EUV standing wave in a resist above a weakly reflecting film

1. Statement

A resist of thickness T lies on an absorbing film, and a monochromatic plane wave of vacuum wavelength λ arrives from vacuum at normal incidence. The media are linear, isotropic and nonmagnetic, each layer is homogeneous and has plane, sharp boundaries, and the optical constants stay fixed during the exposure. Fields vary in time as exp(−iωt). The complex refractive index of medium j is Nⱼ = 1 − δⱼ + iβⱼ, with βⱼ > 0 for absorption; j = 1 is the resist and j = 2 the film. The depth z runs from the top of the resist (z = 0) to its bottom (z = T), and h = T − z is the height above the film. The abbreviations are

k = 2π/λ,  n = 1 − δ₁,  α = 4πβ₁/λ,  q = 4πn/λ.

Write the reflection coefficient of the electric field at the bottom, seen from the resist, as r = √R exp(−iφ), with R < 1. Let E₀ be the amplitude of the downward wave just below the top face. The relative intensity I = |E|²/|E₀|² in the resist is then

I = exp(−αz) + R exp[−α(2T − z)] + 2√R exp(−αT) cos[q(T − z) − φ].  (1)

This is a smooth mean Ī carrying a ripple of period Λ = 2π/q = λ/(2n) and relative amplitude m:

I = Ī(h) [1 + m(h) cos(qh − φ)],
Ī(h) = exp(−αT) [exp(αh) + R exp(−αh)],
m(h) = 2√R / [exp(αh) + R exp(−αh)].  (2)

At the bottom of the resist the relative amplitude is

m₀ = 2√R/(1 + R) ≈ 2√R for R ≪ 1.  (3)

If the film fills the half-space below the resist, then

r = (N₁ − N₂)/(N₁ + N₂).  (4)

If in addition all δ and β are small compared with 1, then with Δδ = δ₂ − δ₁ and Δβ = β₂ − β₁,

m₀ ≈ √(Δδ² + Δβ²),  tan φ ≈ Δβ/Δδ.  (5)

The bottom ripple is thus the distance between resist and film in the (δ, β) plane. The power absorbed per unit volume is

p = αS₀I,  S₀ = ½ nε₀c|E₀|²,  (6)

where S₀ is the energy flux of the downward wave at z = 0, ε₀ the vacuum permittivity and c the speed of light. The absorbed power has the same relative ripple as the intensity.

2. Question and answer

In the reference case a resist with T = 30 nm is exposed at λ = 6.7 nm on a film that stands for tantalum nitride and is taken as a half-space. The optical constants are assumed round values: δ₁ = 0.005 and β₁ = 0.001 for the resist, δ₂ = 0.02 and β₂ = 0.012 for the film. All numerical results below belong to this model.

Equations (2) to (4) give R = 8.87 × 10⁻⁵, φ = 0.639 rad and m₀ = 1.88 %; the estimate (5) gives 1.86 %. The period is Λ = 3.37 nm and the absorption length is 1/α = 533 nm. The first crest of the cosine lies at h = φ/q = 0.343 nm. The ripple is 1.83 % at the mid-height h = 15 nm and 1.78 % at the top.

In which direction, and by how much, does the ripple respond to each of the following changes, made one at a time?

(a) The resist is thickened to 40 nm.
(b) The density of the film is multiplied by an assumed factor f = 1.1.
(c) The absorption constant of the resist is raised to an assumed β₁ = 0.004 at fixed δ₁.
(d) The film is given a finite thickness d, on a substrate with assumed δ₃ = 0.01 and β₃ = 0.008.
(e) The boundary between resist and film is graded over an assumed width w = 1 nm.
(f) Electrons spread the absorbed energy with a Gaussian blur of assumed standard deviation σ = 1 nm.

The table gives the answers as fractional changes of m from its reference value. Row (f) refers to the deposited energy. The formulas for (e) and (f) hold away from the boundary, so these rows have no bottom entry.

Change | At the bottom | At h = 15 nm
(a) thicker resist | 0 | 0
(b) denser film | +12.6 % | +12.6 %
(c) more absorbing resist | −8.61 % | −16.0 %
(d) film of 10.1 nm | −46.2 % | −46.2 %
(d) film of 11.8 nm | +44.5 % | +44.5 %
(e) graded boundary | none listed | −13.9 %
(f) electron blur | none listed | −82.5 %

3. Proof of the statement

The field. In the resist the electric field obeys E″ + k²N₁²E = 0, where a prime on E means d/dz. The solutions are a downward wave exp(ikN₁z) and an upward wave exp(−ikN₁z). By the definition of r, the upward wave equals r times the downward wave at z = T. Hence

E(z) = E₀ [exp(ikN₁z) + r exp(ikN₁(2T − z))].  (7)

Since N₁ = n + iβ₁ and α = 2kβ₁, the two terms in the bracket have the moduli exp(−αz/2) and √R exp[−α(2T − z)/2]. Their squares are the first two terms of (1). Their product is √R exp(−αT) at every depth, because the two path lengths z and 2T − z add up to 2T. The phase of the second term exceeds that of the first by 2kn(T − z) − φ = qh − φ. Twice the product of the moduli times the cosine of this phase difference is the third term of (1).

The ripple. Putting z = T − h in (1) and taking out the sum of the first two terms gives (2), and h = 0 gives (3). The approximation 2√R exceeds m₀ by the factor 1 + R. Dividing m(h) by m₀ gives

m(h) = m₀ exp(−αh) (1 + R)/[1 + R exp(−2αh)].  (8)

The last factor lies between 1 and 1 + R. For small R the relative ripple therefore decays upward as exp(−αh), because a term of constant amplitude rides on a mean that grows toward the top.

The reflection coefficient. The tangential electric and magnetic fields are continuous at a boundary, so E and E′ are continuous. On the resist side of z = T, equation (7) gives E′/E = ikN₁(1 − r)/(1 + r). A half-space carries a single downward wave, for which E′/E = ikN₂. Equating the two and solving for r gives (4), which reads in full

r = (Δδ − iΔβ)/[2 − δ₁ − δ₂ + i(β₁ + β₂)].

For small δ and β the denominator is close to 2, so that 2r ≈ Δδ − iΔβ. The modulus and phase of this relation are (5).

The absorbed power. The time-averaged loss per unit volume in a medium of relative permittivity N₁² is ½ ωε₀ Im(N₁²)|E|². With Im(N₁²) = 2nβ₁ and ω = ck this equals α · ½ nε₀c|E|², which is (6).

The top face. No condition at z = 0 was used in (7), so reflection at the top affects the constant E₀ and leaves the shape (1) as it is. Let Eᵢ be the incident amplitude, Eᵣ the amplitude returned into vacuum, and ρ = r exp(2ikN₁T). Continuity at z = 0 requires Eᵢ + Eᵣ = E₀(1 + ρ) and Eᵢ − Eᵣ = N₁E₀(1 − ρ). Adding the two gives

E₀ = t₀Eᵢ/(1 + r₀ρ),  t₀ = 2/(1 + N₁),  r₀ = (1 − N₁)/(1 + N₁).

With η = |r₀ρ| = |r₀|√R exp(−αT), the ratio |E₀|²/|t₀Eᵢ|² lies between (1 + η)⁻² and (1 − η)⁻². In the reference case η = 2.28 × 10⁻⁵. Dropping the top reflection from the denominator thus changes the intensity scale by a fraction of at most about 2η. Absolute intensities below are compared at fixed S₀.

4. Change (a): a thicker resist

Reasoning. The coefficient r is set by the two media that meet at the bottom, and the phase difference qh − φ by the path from height h to the film and back. Neither involves T. Extra resist on top attenuates the downward wave and its echo by the same factor. The relative ripple at a given height should not change, and the mean intensity there should fall by about α times the added thickness, here 1.88 %.

Calculation. In (2), T is absent from m(h) and from the cosine, and enters Ī(h) through the factor exp(−αT). The pattern stays anchored to the film, with the same crests and the same m₀. Going from 30 nm to 40 nm lowers the mean intensity at the bottom by 1.86 %. The top face now lies farther from the film, so the ripple there falls from 1.78 % to 1.75 %.

5. Change (b): a denser film

Reasoning. Take δ₂ and β₂ to be proportional to the number of atoms per unit volume at fixed composition, so that both are multiplied by f. Both already exceed the values of the resist. The film therefore moves away from the resist in the (δ, β) plane, and the ripple rises. The constants of the resist, which are subtracted in Δδ and Δβ, do not grow with f, so the ripple should rise by a larger fraction than the density.

To size the effect, write (5) as m₀² ≈ (fδ₂ − δ₁)² + (fβ₂ − β₁)². Its logarithmic derivative at f = 1 gives the sensitivity

Γ = d ln m₀/d ln f = (δ₂Δδ + β₂Δβ)/(Δδ² + Δβ²) = 1 + (δ₁Δδ + β₁Δβ)/(Δδ² + Δβ²).

The last fraction is positive when δ₁, Δδ and Δβ are positive. Here Γ = 1.25, and the predicted rise is Γ(f − 1) = 12.5 %.

Calculation. Equations (3) and (4) with N₂ = 1 − fδ₂ + ifβ₂ give m₀ = 2.12 %, a rise of 12.6 %. R itself rises by 26.8 %, since it is quadratic in the reflected amplitude while the ripple is linear in it. The period and the decay length are properties of the resist and stay the same.

6. Change (c): a more absorbing resist

Reasoning. Raising β₁ acts in two ways. First, it reduces Δβ as long as β₁ < β₂, so the resist moves toward the film in the (δ, β) plane and the bottom ripple falls. Differentiating (5) gives

d ln m₀/dβ₁ = −Δβ/(Δδ² + Δβ²),

which, taken as constant over the step, predicts a fall of 9.54 %. Second, it raises α, so by (8) the ripple decays faster with height and the fall should be greater higher up. Since Δβ/Δδ decreases, φ decreases too, and the crests should move toward the film.

Calculation. With β₁ = 0.004, the absorption length is 133 nm. Equations (2) to (4) give m₀ = 1.72 %, a fall of 8.61 %. The fall is 16.0 % at mid-height and 22.8 % at the top. The phase becomes φ = 0.498 rad, and the first crest moves to h = 0.267 nm.

The sign of this response reverses at β₁ = β₂ in the approximation (5). There the bottom ripple reaches its least value, |Δδ| = 1.50 %, and a further rise of β₁ increases it. Matching the absorption leaves the reflection due to the step in δ.

For the step from β₁ = 0.001 to 0.004, the absolute ripple of the absorbed power responds in the opposite direction to the relative ripple. By (1) and (6) its amplitude is 2αS₀√R exp(−αT). The factor α exp(−αT) grows with α while αT < 1, and αT = 0.225 after the change. The mean absorbed power at the bottom is multiplied by 3.38 and the amplitude of its oscillation by 3.09. Both grow, and the relative ripple falls because the mean grows more.

7. Change (d): a film of finite thickness

Reasoning. The lower face of the film sends back a second echo. The constants of the substrate lie between those of resist and film, so δ and β step up at the upper face and down at the lower face. The two reflection coefficients then have roughly opposite signs. A film in which the round trip is close to a whole number of wavelengths should weaken the ripple. A film thicker by a quarter of the wavelength in the film adds half a wave to the round trip and should strengthen it.

Calculation. Let r₂ = (N₂ − N₃)/(N₂ + N₃) be the coefficient of the lower face, with the substrate a half-space, and let X = exp(2ikN₂d). The field in the film has the form (7), with N₂, r₂ and d in place of N₁, r and T. At its upper face E′/E = ikN₂(1 − r₂X)/(1 + r₂X). Call the coefficient of the whole stack r̃. Continuity requires

N₁(1 − r̃)/(1 + r̃) = N₂(1 − r₂X)/(1 + r₂X),

and solving, with r still given by (4), yields

r̃ = (r + r₂X)/(1 + r r₂X).  (9)

The proof of (1) to (3) used no property of the region below the resist other than its reflection coefficient, so these equations hold with r̃ in place of r.

The denominator of (9) differs from 1 by at most |r r₂| = 5.15 × 10⁻⁵. Replace it by 1, write r₂/r = −b exp(iψ), and set n₂ = 1 − δ₂ and α₂ = 4πβ₂/λ. Then

r̃/r ≈ 1 − b exp(−α₂d) exp[i(4πn₂d/λ + ψ)].  (10)

The model gives b = 0.580, ψ = 0.249 rad and 1/α₂ = 44.4 nm. The echoes are opposed when 4πn₂d/λ + ψ is an even multiple of π and aligned when it is an odd multiple. At these thicknesses the ripple changes by the fraction −b exp(−α₂d) and +b exp(−α₂d), respectively.

The phase 6π is reached at d = 10.1 nm, where (10) predicts a fall of 46.2 % and (9) gives m₀ = 1.01 %. The phase 7π is reached at d = 11.8 nm, where (10) predicts a rise of 44.5 % and (9) gives m₀ = 2.72 %. A difference in thickness of λ/(4n₂) = 1.71 nm thus reverses the sign of the response and changes the bottom ripple by a factor of 2.69.

Absorption in the film damps this swing. By (10), r̃ stays within 1 % of the half-space value for d > ln(100b)/α₂ = 180 nm. This is the thickness beyond which a film on this substrate represents the reference case to that accuracy.

8. Change (e): a graded boundary

Reasoning. Let the index change linearly from N₁ to N₂ across a layer of width w centred on the former boundary. The total step is the same, but the reflection now arises at different depths. Contributions with different phases add up to less than the sum of their moduli, so the ripple must fall. An echo from a distance x below the centre carries the extra phase qx. The mean of cos(qx) is about 1 − q²⟨x²⟩/2, and ⟨x²⟩ = w²/12 for a uniform spread. The predicted fall is (qw)²/24 = 14.5 %.

Calculation. Work to first order in N₂ − N₁, so that multiple reflections inside the layer are dropped and the wave crosses it with the wave number of the resist. Drop the attenuation across the layer as well. These premises require k|N₂ − N₁|w ≪ 1 and αw ≪ 1; the two quantities are 0.0174 and 0.00188. A slice of thickness dx holds the fraction dx/w of the index step and reflects the amplitude r dx/w. Referred to the centre plane, the sum over −w/2 < x < w/2 is

r̃ = (r/w) ∫ exp(iqx) dx = r sin(qw/2)/(qw/2).  (11)

Equations (1) and (2) hold with this coefficient in the unmixed resist, h > w/2. For w = 1 nm the factor multiplying r is 0.861, and the ripple at mid-height falls to 1.58 %. For w < Λ the factor is real and positive, so the crests stay in place. At w = Λ = 3.37 nm the phases cover a full turn, and the reflection vanishes to this order.

9. Change (f): electron blur

Reasoning. Let the energy absorbed at one height be deposited at a height displaced by s, with a probability density g(s) that is symmetric and the same at all heights. The illumination is uniform along the layer, so sideways displacements have no effect on the profile. The deposited power per unit volume is

D(h) = ∫ g(s) p(h − s) ds.

Take h far from both faces compared with the width of g, so that the integral may be extended over all s. By the symmetry of g, both exponentials in Ī are multiplied by the average ⟨cosh αs⟩, which is at least 1. The cosine is multiplied by ⟨cos qs⟩, whose modulus is at most 1. The ripple of the deposited energy is therefore m(h) times

B = ⟨cos qs⟩/⟨cosh αs⟩,  |B| ≤ 1.  (12)

Such a blur cannot increase the ripple. It should remove a large part of it once the displacements reach 1/q = 0.536 nm, at which the phase shifts by one radian, and the assumed σ exceeds this length.

Calculation. For a Gaussian of standard deviation σ, ⟨cos qs⟩ = exp(−q²σ²/2) and ⟨cosh αs⟩ = exp(α²σ²/2), so

B = exp[−(q² + α²)σ²/2].  (13)

For σ = 1 nm, B = 0.175, and the ripple at mid-height falls from 1.83 % to 0.321 %. The ripple is halved at σ = √[2 ln 2/(q² + α²)] = 0.631 nm. Doubling σ raises B to the fourth power, so σ = 2.0 nm leaves B = 9.44 × 10⁻⁴.

The size of the response depends on the shape of g as well as on its width. The two-sided exponential g(s) = exp(−√2|s|/σ)/(√2 σ) has the same standard deviation σ. For it ⟨cos qs⟩ = 1/(1 + q²σ²/2) and, if ασ < √2, ⟨cosh αs⟩ = 1/(1 − α²σ²/2). Hence

B = (1 − α²σ²/2)/(1 + q²σ²/2).  (14)

This gives B = 0.365 at σ = 1 nm and B = 0.126 at σ = 2.0 nm. At both widths more ripple survives than under the Gaussian.

The Gaussian blur (13) and the two-sided exponential blur (14) are compared in the figure at equal standard deviation σ, for the reference resist with Λ = 3.37 nm and 1/α = 533 nm. The two curves of B start together, as 1 − (q² + α²)σ²/2, so a narrow blur acts through its width alone. Near σ = 1/q = 0.536 nm they separate, and the Gaussian goes on to remove the ripple almost completely, while the exponential leaves a slowly falling tail.

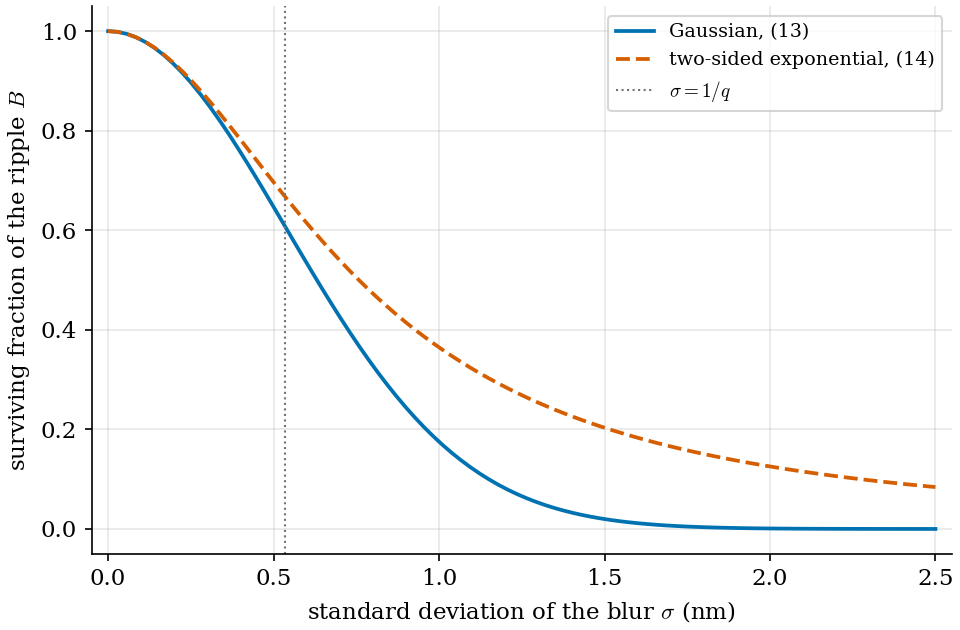

The factor B does not contain r, so the blur multiplies any change made to the film. The rise of 44.5 % at mid-height caused by the film of 11.8 nm in (d) is therefore cancelled when B = 0.692. By (13), a Gaussian blur with σ = 0.460 nm does this.